THERMAL AND STRUCTURAL DISORDER IN THE URBACH ENERGY

1. Result and conventions

Below the gap of hydrogenated amorphous silicon, write the absorption coefficient as

α(E) = α₁ exp[(E − E₁)/E₀].

E is the photon energy; α₁ and E₁ fix a reference point on the edge. E₀ is the Urbach energy: a larger E₀ means a shallower edge.

Premise: E₀ is proportional to the total mean-square atomic displacement,

E₀ = K W,   W = ⟨u²⟩.   (1)

- u: one Cartesian component of the displacement from a fixed reference position of the site.
- ⟨…⟩: quantum and thermal average at a site, followed by an average over sites.
- K: a constant, energy per length squared, the same for static and vibrational displacement.

Vibrations: each component is an Einstein oscillator of mass M, angular frequency ω and spring constant κ = Mω². Define

Θ = ħω/k,   y = Θ/T,   σ₀ = κ/K.

Here k is Boltzmann's constant. Both κ and K are energies per length squared, so σ₀ is dimensionless.

Zero-point displacement: u₀² = ħ/(2Mω) = kΘ/(2κ).

Frozen disorder: static displacements s with site average ⟨s²⟩. Measure them in zero-point units:

X = ⟨s²⟩/u₀².

Claim:

E₀(T,X) = (kΘ/σ₀) [ (1 + X)/2 + 1/(exp(Θ/T) − 1) ].   (2)

The three contributions in the bracket are zero-point motion (1/2), frozen disorder (X/2) and thermal occupation.

2. Route A: energy levels and occupation numbers

Step A1. Separate static and moving parts.
At a given site the potential minimum sits at s instead of at the reference position:

H = p²/(2M) + κ(u − s)²/2.

Put u = s + v. Since s is a number, v and p obey the same commutation relation as u and p, and

H = p²/(2M) + κv²/2.

The levels are therefore independent of s: ε_n = ħω(n + 1/2), n = 0, 1, 2, …

Step A2. Moments in one level.
With ladder operators,

v = u₀(a + a†),   a|n⟩ = √n |n−1⟩,   a†|n⟩ = √(n+1) |n+1⟩.

First moment: a and a† each change n by one, so ⟨n|v|n⟩ = 0.

Second moment: aa and a†a† change n by two and drop out. What remains is

⟨n|v²|n⟩ = u₀² ⟨n|aa† + a†a|n⟩ = u₀²(2n + 1).

Step A3. Thermal average.
Level n has Boltzmann weight proportional to exp(−ny); the zero-point factor cancels on normalisation. The geometric series gives

S(y) = Σ exp(−ny) = 1/(1 − exp(−y)),   n from 0 to ∞.

Mean occupation:

N = −d ln S/dy = exp(−y)/(1 − exp(−y)) = 1/(exp(y) − 1).

Hence ⟨v⟩ = 0 and ⟨v²⟩ = u₀²(1 + 2N).

Step A4. Add the frozen part.
At one site,

⟨u²⟩ = s² + 2s⟨v⟩ + ⟨v²⟩ = s² + u₀²(1 + 2N).

The cross term vanishes site by site, whatever the distribution of s. Averaging over sites:

W = u₀²(X + 1 + 2N).   (3)

Step A5. Convert to energy.
Insert (3) into (1) and use K u₀² = K kΘ/(2κ) = kΘ/(2σ₀):

E₀ = (kΘ/(2σ₀))(1 + X + 2N) = (kΘ/σ₀)[(1 + X)/2 + N].

With N = 1/(exp(Θ/T) − 1) this is (2).

3. Route B: imaginary-time paths

This route uses neither energy levels nor occupation numbers. Frozen disorder enters as a static random force f on each oscillator.

Step B1. Path weight.
Let b = 1/(kT). The thermal average of u² is an average over closed paths u(τ), with u(0) = u(bħ) and weight exp(−A/ħ), where

A = ∫ dτ [ M(du/dτ)²/2 + κu²/2 − fu ],   τ from 0 to bħ.

Step B2. Fourier modes.
Expand

u(τ) = Σ c_n exp(iν_n τ),   ν_n = 2πn/(bħ),   n from −∞ to ∞.

Reality of u requires c_(−n) = c_n*. Orthogonality over the interval bħ gives

A/ħ = b[ (1/2) Σ M(ω² + ν_n²)|c_n|² − f c_0 ].

The force couples to the mode n = 0 alone, because the integral of each other mode over the interval vanishes. The weight factorises into independent Gaussians. The constant Jacobian of the change from u(τ) to the c_n cancels in averages.

Step B3. Zero mode.
c_0 is real, with weight exp[−b(κc_0²/2 − fc_0)]. Completing the square shows a Gaussian of mean f/κ and variance kT/κ:

⟨c_0²⟩ = f²/κ² + kT/κ.

Step B4. Other modes.
For n ≥ 1 the terms n and −n combine to the weight

exp[−bM(ω² + ν_n²)|c_n|²].

The real and imaginary parts of c_n each have variance kT/[2M(ω² + ν_n²)]. Therefore

⟨|c_n|²⟩ = kT/[M(ω² + ν_n²)].

Step B5. Collect.
In ⟨u(τ)²⟩ the products c_n c_m with m ≠ −n average to zero: different modes are independent, and every mode with n ≠ 0 has a weight independent of its phase. So

⟨u²⟩ = f²/κ² + kT/κ + 2 Σ kT/[M(ω² + ν_n²)],   n from 1 to ∞.

Set z = Θ/(2T). Then ν_n = πnω/z, and

⟨u²⟩ = f²/κ² + (kT/κ)[ 1 + Σ 2z²/(z² + π²n²) ].   (4)

Step B6. Do the sum.
Euler's product is

sinh z = z Π (1 + z²/(π²n²)),   n from 1 to ∞.

Its logarithmic derivative, multiplied by z, is

z coth z = 1 + Σ 2z²/(z² + π²n²).

The vibrational part of (4) is thus

(kT/κ) z coth z = (kΘ/(2κ)) coth z = u₀² coth z.

Step B7. Average over sites and convert.
The static displacement caused by f is f/κ. Hence ⟨f²⟩/κ² = ⟨s²⟩ = X u₀², and

W = u₀²[X + coth(Θ/(2T))].

Multiplication by K gives

E₀ = (kΘ/(2σ₀)) [X + coth(Θ/(2T))].   (5)

Finally,

coth(y/2) = (exp(y) + 1)/(exp(y) − 1) = 1 + 2/(exp(y) − 1),

which turns (5) into (2).

By-product: at fixed τ, u is a sum of independent Gaussian variables, hence Gaussian. If f is Gaussian over the sites with zero mean, the total displacement is Gaussian with zero mean too. Two such ensembles with equal W then have the same displacement distribution, whether W comes from heat or from frozen disorder.

4. What each route assumes

Shared premises:
- E₀ = K W, with no added constant and one K for both kinds of displacement.
- Harmonic motion with a single frequency.
- Vibrations in equilibrium at temperature T.
- Frozen displacements that stay fixed while T is varied.
- κ, K and M independent of T and X.

Route A in addition:
- Frozen disorder shifts the minimum of each oscillator and leaves its curvature unchanged.
- The site distribution of s has a finite second moment. Neither a Gaussian shape nor zero mean is needed.
- The mathematical input is the oscillator spectrum, the ladder operators and the Boltzmann weights.

Route B in addition:
- Frozen disorder acts as a static force, linear in u. Completing the square in the potential shows that this is the shift s = f/κ of Route A plus a constant energy.
- The site distribution of f has a finite second moment. A Gaussian f with zero mean is needed for the by-product, not for (2).
- The mathematical input is the path representation of the thermal average and Euler's product.

Relaxing the first shared premise:
Let static displacement carry its own constant K_s, and let a temperature-independent energy E_c be added to E₀. Then

E₀ = K u₀² coth(Θ/(2T)) + K_s u₀² X + E_c.

This has the form (5) with X replaced by

X_eff = (K_s/K) X + 2σ₀E_c/(kΘ).

A curve E₀(T) therefore determines X_eff and cannot separate its parts.

5. Consequences

(a) Equivalent temperature.
A site ensemble with X = 0 at temperature T* has the same E₀ as one with frozen disorder X at T if

coth(Θ/(2T*)) = C,   C = X + coth(Θ/(2T)).

For T > 0 and X ≥ 0, C exceeds 1. As T* runs from 0 to ∞, the left side rises monotonically from 1 to ∞, so there is one solution:

T* = Θ / ln[(C + 1)/(C − 1)].   (6)

For T → 0 and X > 0, C → 1 + X and T* → Θ/ln(1 + 2/X).

(b) High temperature.
For T much larger than Θ, 1/(exp(y) − 1) = 1/y − 1/2 + y/12 − …, so

E₀ = (1/σ₀)[ kT + kΘX/2 + kΘ²/(12T) − … ].

Frozen disorder then acts as a temperature offset: T* − T → XΘ/2 as T → ∞. For X = 0 the leading term is kT/σ₀, which identifies σ₀ as the high-temperature limit of kT/E₀.

(c) Slope.
Differentiating (2) at fixed X,

∂E₀/∂T = (k/σ₀)(z/sinh z)²,   z = Θ/(2T).   (7)

X has dropped out. Frozen disorder shifts the curve E₀(T) rigidly by kΘX/(2σ₀).

(d) Test of a changed spring constant.
Insert σ₀ = κ/K and z² = ħ²κ/(4Mk²T²) into (7):

∂E₀/∂T = Kħ²/(4MkT² sinh² z).

At fixed K, M and T this falls strictly as κ rises, because z rises with κ. Equal slopes before and after a treatment then imply equal κ.

6. Model film after partial hydrogen evolution

Take a model film of hydrogenated amorphous silicon held at 500 °C until part of its hydrogen has evolved, then cooled to 300 K. The treatment is represented by a change of X at fixed Θ and σ₀.

Assumed parameters:
- Θ = 400 K and σ₀ = 0.9.
- X = 1 before evolution and X = 2 after it.

The oscillator mass is set to M = 28 amu. All results below belong to this model.

Scales:
- Zero-point displacement: u₀ = 0.0465 Å.
- Prefactor: kΘ/σ₀ = 38.3 meV.
- Shift of E₀ per unit of X: kΘ/(2σ₀) = 19.1 meV.

Urbach energy in meV from (2); the T = 0 column is the limit T → 0:

X | T = 0 | T = 300 K | T = 773 K
0 | 19.1 | 32.9 | 75.7
1 | 38.3 | 52.0 | 94.8
2 | 57.4 | 71.2 | 114.0

The last column is the evolution temperature, with X held at the value of its row.

Reading the table:
- Down a column, the step per unit of X is the same at every temperature.
- Along a row, the rise is thermal and the same for every X.
- At 300 K, evolution raises E₀ from 52.0 meV to 71.2 meV.

Equivalent temperatures from (6), for the film at 300 K:
- before evolution, T* = 518 K;
- after evolution, T* = 725 K.

The second value lies below the evolution temperature of 773 K. T* is fixed by Θ, T and X. The evolution temperature does not enter (6), so T* is a measure of disorder and not a record of the treatment.

E₀ from (2) is plotted against T for X = 0, 1 and 2, with Θ = 400 K and σ₀ = 0.9 held fixed. The curves are flat at low temperature, rise as the vibrations are excited, and differ only by a rigid vertical shift. The horizontal line marks E₀ of the film after evolution at 300 K; it meets the curve for X = 0 at T* = 725 K.

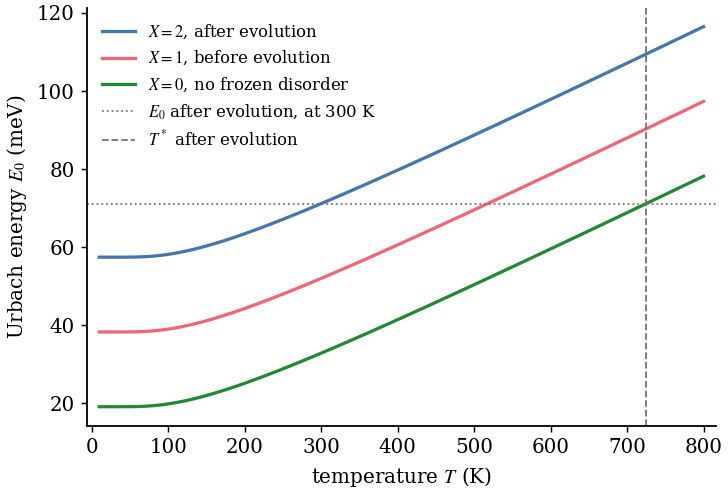

7. Problems with solutions

Problem 1. Made-up readings at 300 K give E₀ = 55 meV before evolution and 70 meV after it. Find X in both states with the Θ and σ₀ of section 6.

Solution. Solve (5) for X:

X = 2σ₀E₀/(kΘ) − coth(Θ/(2T)).

Before: X = 1.16. After: X = 1.94. The difference, 0.783, equals 2σ₀ΔE₀/(kΘ); the thermal term cancels.

Problem 2. What is the smallest E₀ the model permits at 300 K?

Solution. ⟨s²⟩ cannot be negative, so X ≥ 0 and

E₀ ≥ (kΘ/(2σ₀)) coth(Θ/(2T)) = 32.9 meV.

A smaller reading at this temperature would contradict the premises or the assumed parameters.

Problem 3. Find the slope of E₀(T) at 300 K before and after evolution.

Solution. Equation (7) gives 0.0827 meV/K in both states. A measured change of slope at this temperature would rule out the description by X alone at fixed Θ and σ₀.

Problem 4. Both states are cooled towards T = 0. Does T* vanish?

Solution. No. With C → 1 + X, T* tends to 364 K before evolution and to 577 K after it. The frozen displacement remains when the thermal occupation has gone.